\section*{Emitted and equivalent equilibrium temperatures at an interface}

\subsection*{Problem}

Phonons carry heat across a plane interface from solid 1 to solid 2. The phonons arriving from each side have their own temperature, the emitted temperature.

\begin{enumerate}
\item[(a)] Find the occupation of the phonons that leave the interface.
\item[(b)] Find the temperature that each side has when it is defined by the local phonon energy density.
\item[(c)] Relate the conductance based on these temperatures to the Landauer conductance.
\item[(d)] Evaluate the relation for an imaginary interface, for full transmission inside a critical cone, and for diffuse scattering.
\item[(e)] Evaluate it for a model of an epitaxial Al film on sapphire.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item Both solids are isotropic. A phonon on side $i$ has frequency $\omega$, branch $p$, group speed $v_{ip}(\omega)$ and direction cosine $\mu=|\cos\theta|$ to the interface normal, with $0\le\mu\le1$.
\item Scattering at the interface is linear, elastic, lossless and symmetric under time reversal. Phonon occupations add without interference terms, and the energy density counts propagating phonons.
\item Phonons arriving from side $i$ have the Bose--Einstein occupation $f(\omega,T_i^{\rm e})$. The difference $\Delta T_{\rm e}=T_1^{\rm e}-T_2^{\rm e}$ is kept to first order about a mean temperature $T$.
\item The equivalent equilibrium temperature $T_i$ is the temperature at which solid $i$, in equilibrium, has the same energy density as the incoming and outgoing phonons together at the interface. The difference is $\Delta T=T_1-T_2$.
\item Electrons carry no heat across the interface, and all temperatures are phonon temperatures. The heat flux $q$ is positive from 1 to 2.
\end{enumerate}

The spectral heat capacity of a branch with density of states $g_{ip}(\omega)$ per volume, and the total heat capacity per volume, are
\begin{equation}
C_{ip}(\omega)=\hbar\omega\,g_{ip}(\omega)\,\frac{\partial f}{\partial T},
\qquad
C_i=\sum_p\int C_{ip}(\omega)\,d\omega .
\end{equation}

\subsection*{(a) Outgoing phonons}

At fixed $\omega$, a channel is a propagating phonon state labelled by side, branch and wave vector parallel to the interface. Its states have density $dk_z/2\pi$ per length along the normal, and they move along the normal with speed $|v_z|$. Since $|v_z|\,dk_z=d\omega$ in magnitude, a channel with occupation $f$ carries the power
\begin{equation}
\hbar\omega f\,|v_z|\,\frac{dk_z}{2\pi}=\hbar\omega f\,\frac{d\omega}{2\pi}.
\end{equation}
This power is the same for every channel of equal occupation. Let $P_{jk}$ be the fraction of the power in incoming channel $k$ that leaves in outgoing channel $j$. Then
\begin{equation}
f_j^{\rm out}=\sum_k P_{jk}f_k^{\rm in}.
\end{equation}

Two properties of $P$ are needed. Lossless scattering has a unitary amplitude matrix $S$ with $P_{jk}=|S_{jk}|^2$, so each row sums to one:
\begin{equation}
\sum_k P_{jk}=1 .
\end{equation}
Time reversal turns the process $k\to j$ into $\bar j\to\bar k$, where the bar marks the reversed channel, so
\begin{equation}
P_{jk}=P_{\bar k\bar j}.
\end{equation}

Take an outgoing channel $j$ on side 1. Splitting the sum by the origin of the phonons gives
\begin{equation}
f_j^{\rm out}=\Bigl(1-\sum_{k\in2}P_{jk}\Bigr)f(\omega,T_1^{\rm e})
+\sum_{k\in2}P_{jk}\,f(\omega,T_2^{\rm e}).
\end{equation}
By time reversal,
\begin{equation}
\sum_{k\in2}P_{jk}=\sum_{k\in2}P_{\bar k\bar j}.
\end{equation}
The right side is the total transmissivity from side 1 to side 2 of the incoming channel $\bar j$. That channel has the same $\omega$, $p$ and $\mu$ as $j$. After an average over directions in the plane it is $\alpha_{12}(\omega,p,\mu)$. Therefore
\begin{equation}
f_1^{\rm out}=(1-\alpha_{12})\,f(\omega,T_1^{\rm e})+\alpha_{12}\,f(\omega,T_2^{\rm e}).
\end{equation}
Exchange of the labels gives
\begin{equation}
f_2^{\rm out}=(1-\alpha_{21})\,f(\omega,T_2^{\rm e})+\alpha_{21}\,f(\omega,T_1^{\rm e}).
\end{equation}

\subsection*{(b) Equivalent equilibrium temperatures}

In an isotropic solid the states of a branch are spread evenly over solid angle. Each hemisphere holds half of them, with weight $d\mu/2$ for $0\le\mu\le1$.

Compare side 1 with the same solid in equilibrium at $T_1^{\rm e}$. The incoming half is identical. The outgoing half differs by
\begin{equation}
f_1^{\rm out}-f(\omega,T_1^{\rm e})
=-\alpha_{12}\,\frac{\partial f}{\partial T}\,\Delta T_{\rm e}.
\end{equation}
The energy density therefore differs by
\begin{equation}
\delta u_1=-\frac{\Delta T_{\rm e}}{2}\sum_p\int d\omega\,C_{1p}(\omega)\int_0^1\alpha_{12}\,d\mu .
\end{equation}
By the definition of $T_1$, the same difference equals $C_1(T_1-T_1^{\rm e})$. Define the average transmissivity
\begin{equation}
a_{12}=\frac{1}{C_1}\sum_p\int d\omega\,C_{1p}(\omega)\int_0^1\alpha_{12}(\omega,p,\mu)\,d\mu ,
\end{equation}
and $a_{21}$ likewise with the labels exchanged, so that its weight is the heat capacity of solid 2. If the transmissivity depends on $\mu$ alone, this reduces to $a_{12}=\int_0^1\alpha_{12}\,d\mu$. The temperatures are
\begin{equation}
T_1=T_1^{\rm e}-\frac{a_{12}}{2}\,\Delta T_{\rm e},
\qquad
T_2=T_2^{\rm e}+\frac{a_{21}}{2}\,\Delta T_{\rm e}.
\end{equation}
The hot side lies below its emitted temperature, because part of its outgoing phonons come from the cold side. The cold side lies above its emitted temperature for the mirrored reason. Subtraction gives
\begin{equation}
\boxed{\;\Delta T=\Delta T_{\rm e}\left[1-\frac{a_{12}+a_{21}}{2}\right]\;}
\end{equation}

\subsection*{(c) Conductance}

The heat flux on side 1 is the incoming flux minus the outgoing flux. A phonon moves along the normal with speed $v_{1p}\mu$, and the occupations differ by
\begin{equation}
f(\omega,T_1^{\rm e})-f_1^{\rm out}=\alpha_{12}\,\frac{\partial f}{\partial T}\,\Delta T_{\rm e}.
\end{equation}
With the hemisphere weight $d\mu/2$ the flux is $q=G_{\rm L}\,\Delta T_{\rm e}$, where
\begin{equation}
G_{\rm L}=\frac12\sum_p\int d\omega\,C_{1p}(\omega)\,v_{1p}(\omega)\int_0^1\alpha_{12}\,\mu\,d\mu
\end{equation}
is the Landauer conductance. Its angular weight is $\mu\,d\mu$, because it counts a flux. The weight in $a_{12}$ is $d\mu$, because that average counts an energy density.

The conductance based on the equivalent temperatures is $G=q/\Delta T$, so for $\Delta T\neq0$
\begin{equation}
\boxed{\;G=\frac{G_{\rm L}}{1-\tfrac12(a_{12}+a_{21})}\;}
\end{equation}
Since $0\le\alpha\le1$, the denominator lies between 0 and 1, and hence $G\ge G_{\rm L}$. Both conductances describe the same flux $q$ and differ in the temperature drop by which it is divided.

\subsection*{(d) Three cases}

\paragraph{Imaginary interface.} Draw a plane inside a homogeneous solid. Every phonon passes it, so $\alpha_{12}=\alpha_{21}=1$ and $a_{12}=a_{21}=1$. Then
\begin{equation}
T_1=T_2=\tfrac12\,(T_1^{\rm e}+T_2^{\rm e}),\qquad \Delta T=0 .
\end{equation}
The flux stays finite, with $G_{\rm L}=\frac14\sum_p\int C_{1p}v_{1p}\,d\omega$. The resistance $\Delta T/q$ is zero and $G$ diverges. The Landauer conductance assigns a finite resistance $1/G_{\rm L}$ to a plane at which the material does not change.

\paragraph{Full transmission inside the critical cone.} Let each solid have one speed, with $r=v_1/v_2<1$, and let both spectra end at the same frequency. Assume that branches do not mix and that each phonon allowed by Snell's law, $\sin\theta_1/v_1=\sin\theta_2/v_2$, is transmitted. From side 1 this requires $\sin\theta_1<r$, or $\mu>\sqrt{1-r^2}$. From side 2 every direction is allowed. Hence
\begin{equation}
a_{12}=\int_{\sqrt{1-r^2}}^{1}d\mu=1-\sqrt{1-r^2},\qquad a_{21}=1,
\end{equation}
\begin{equation}
1-\frac{a_{12}+a_{21}}{2}=\frac{\sqrt{1-r^2}}{2}.
\end{equation}
The Landauer conductance is
\begin{equation}
G_{\rm L}=\frac{C_1v_1}{2}\int_{\sqrt{1-r^2}}^{1}\mu\,d\mu=\frac{C_1v_1r^2}{4},
\end{equation}
and the conductance becomes
\begin{equation}
G=\frac{C_1v_1r^2}{2\sqrt{1-r^2}} .
\end{equation}
As $r\to1$ the two solids become alike, $G_{\rm L}$ tends to $C_1v_1/4$, and $G$ diverges as in the first case.

\paragraph{Diffuse scattering.} In the diffuse mismatch model a phonon leaves through any outgoing channel of its frequency with equal probability. With $M_i(\omega)$ channels per area on side $i$,
\begin{equation}
\alpha_{12}=\frac{M_2}{M_1+M_2},\qquad
\alpha_{21}=\frac{M_1}{M_1+M_2}.
\end{equation}
The equal probabilities form a symmetric matrix $P$ whose rows sum to one, so the two properties used in part (a) hold. At each frequency present on both sides, $\alpha_{12}+\alpha_{21}=1$.

The averages $a_{12}$ and $a_{21}$ carry different weights, $C_1(\omega)/C_1$ and $C_2(\omega)/C_2$, where $C_i(\omega)=\sum_pC_{ip}(\omega)$. If these two normalized spectra are equal, the averages combine to
\begin{equation}
a_{12}+a_{21}=\int\frac{C_1(\omega)}{C_1}\,(\alpha_{12}+\alpha_{21})\,d\omega=1,
\qquad G=2G_{\rm L}.
\end{equation}
Equal normalized spectra are thus sufficient for the doubling of the diffuse mismatch value. Part (e) treats spectra that differ.

\subsection*{(e) Illustration: a model of epitaxial Al on sapphire}

\paragraph{Model.} Let Al be solid 1 and sapphire solid 2. Each is a Debye solid with three branches of equal speed $v_i$ and a cutoff $\omega_i=k_{\rm B}\theta_i/\hbar$. The interface is assumed to scatter diffusely. The Debye temperatures are compiled values listed by Wikipedia: $\theta_1=$ 428 K for Al and $\theta_2=$ 1047 K for corundum. The speeds are assumed: $v_1=$ 3500 m/s and $v_2=$ 7000 m/s. The results are those of this model.

\paragraph{Transmissivities.} The parallel wave vectors of one branch fill a disk of radius $\omega/v_i$. Three branches give
\begin{equation}
M_i=3\,\frac{\pi(\omega/v_i)^2}{(2\pi)^2}=\frac{3\omega^2}{4\pi v_i^2}
\qquad(\omega<\omega_i),
\end{equation}
and $M_i=0$ above the cutoff. For $\omega<\omega_1$,
\begin{equation}
\alpha_{12}=\frac{v_1^2}{v_1^2+v_2^2},\qquad
\alpha_{21}=\frac{v_2^2}{v_1^2+v_2^2}.
\end{equation}
For $\omega_1<\omega<\omega_2$ solid 1 has no channels, so $\alpha_{21}=0$.

\paragraph{Heat capacities.} Each branch has $g_{ip}=\omega^2/(2\pi^2v_i^3)$. With $x=\hbar\omega/k_{\rm B}T$,
\begin{equation}
\hbar\omega\,\frac{\partial f}{\partial T}=k_{\rm B}\,\frac{x^2}{4\sinh^2(x/2)} .
\end{equation}
Integration up to the cutoff gives
\begin{equation}
C_i=\frac{3k_{\rm B}}{2\pi^2}\left(\frac{k_{\rm B}T}{\hbar v_i}\right)^3J(\theta_i/T),
\qquad
J(y)=\int_0^y\frac{x^4\,dx}{4\sinh^2(x/2)} .
\end{equation}

\paragraph{Averages.} All phonons of solid 1 lie below $\omega_1$. In solid 2 the fraction of the heat capacity below $\omega_1$ is
\begin{equation}
\phi=\frac{J(\theta_1/T)}{J(\theta_2/T)} .
\end{equation}
Therefore
\begin{equation}
a_{12}=\frac{v_1^2}{v_1^2+v_2^2},\qquad
a_{21}=\frac{v_2^2}{v_1^2+v_2^2}\,\phi .
\end{equation}
Since $\alpha_{12}$ does not depend on $\mu$, $\int_0^1\alpha_{12}\,\mu\,d\mu=\alpha_{12}/2$, and
\begin{equation}
G_{\rm L}=\frac{C_1v_1a_{12}}{4}
=\frac{3k_{\rm B}}{8\pi^2(v_1^2+v_2^2)}\left(\frac{k_{\rm B}T}{\hbar}\right)^3J(\theta_1/T).
\end{equation}

\paragraph{Numbers.} Take $T=$ 300 K and a heat flux $q=$ 100 W\,mm$^{-2}$, where 1 W\,mm$^{-2}$ equals 1 MW\,m$^{-2}$.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Unit\\
\hline
$C_1$ & 2.60 & J\,cm$^{-3}$\,K$^{-1}$\\
$\phi$ & 0.106 & \\
$a_{12}$ & 0.200 & \\
$a_{21}$ & 0.0850 & \\
$1-(a_{12}+a_{21})/2$ & 0.858 & \\
$G_{\rm L}$ & 455 & W\,mm$^{-2}$\,K$^{-1}$\\
$G$ & 530 & W\,mm$^{-2}$\,K$^{-1}$\\
$\Delta T_{\rm e}=q/G_{\rm L}$ & 0.220 & K\\
$\Delta T=q/G$ & 0.189 & K\\
\end{tabular}
\end{center}

The emitted difference is less than one percent of $T$, as the linear treatment requires. The Al side lies 0.0220 K below its emitted temperature, and the sapphire side lies 0.00934 K above its own. These two shifts account for the difference between $\Delta T_{\rm e}$ and $\Delta T$.

The ratio is $G/G_{\rm L}=$ 1.17, which is less than 2. The sapphire phonons above the Al cutoff contribute to the energy density of sapphire but are fully reflected, and this lowers $a_{21}$.

As $T\to0$, both $J(\theta_1/T)$ and $J(\theta_2/T)$ tend to $\int_0^\infty x^4\,dx/[4\sinh^2(x/2)]=4\pi^4/15$. Then $\phi\to1$, $a_{12}+a_{21}\to1$ and $G/G_{\rm L}\to2$. At 20 K the same model gives $G/G_{\rm L}=$ 2.00.

How far up in temperature does the doubling of the Landauer conductance survive in this model? The plot shows $G/G_{\rm L}$ against $T$ for fixed $\theta_1=$ 428 K, $\theta_2=$ 1047 K, $v_1=$ 3500 m/s and $v_2=$ 7000 m/s, with the value for equal normalized spectra as a horizontal line. The ratio stays close to 2 only at the low end and falls as $T$ rises, reaching 1.17 at 300 K.

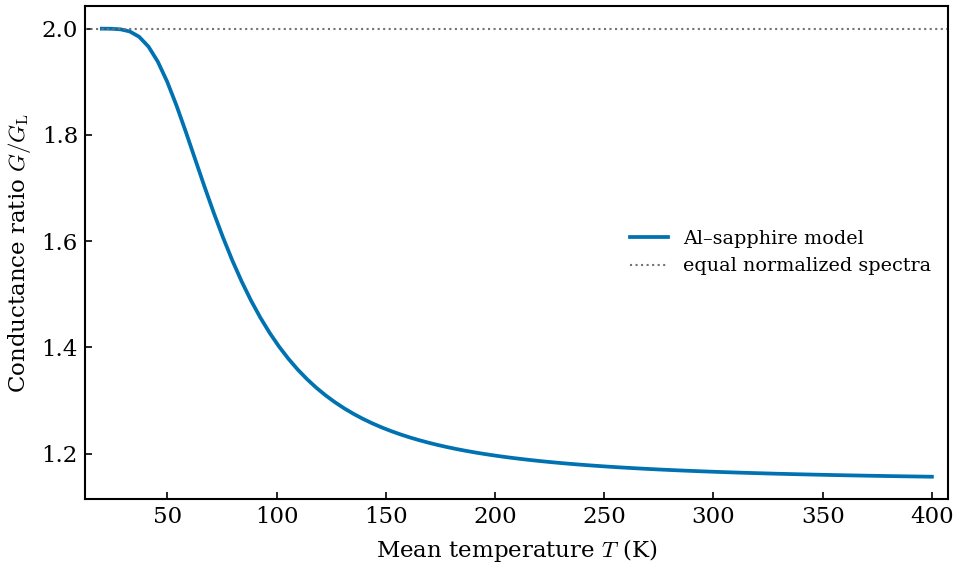

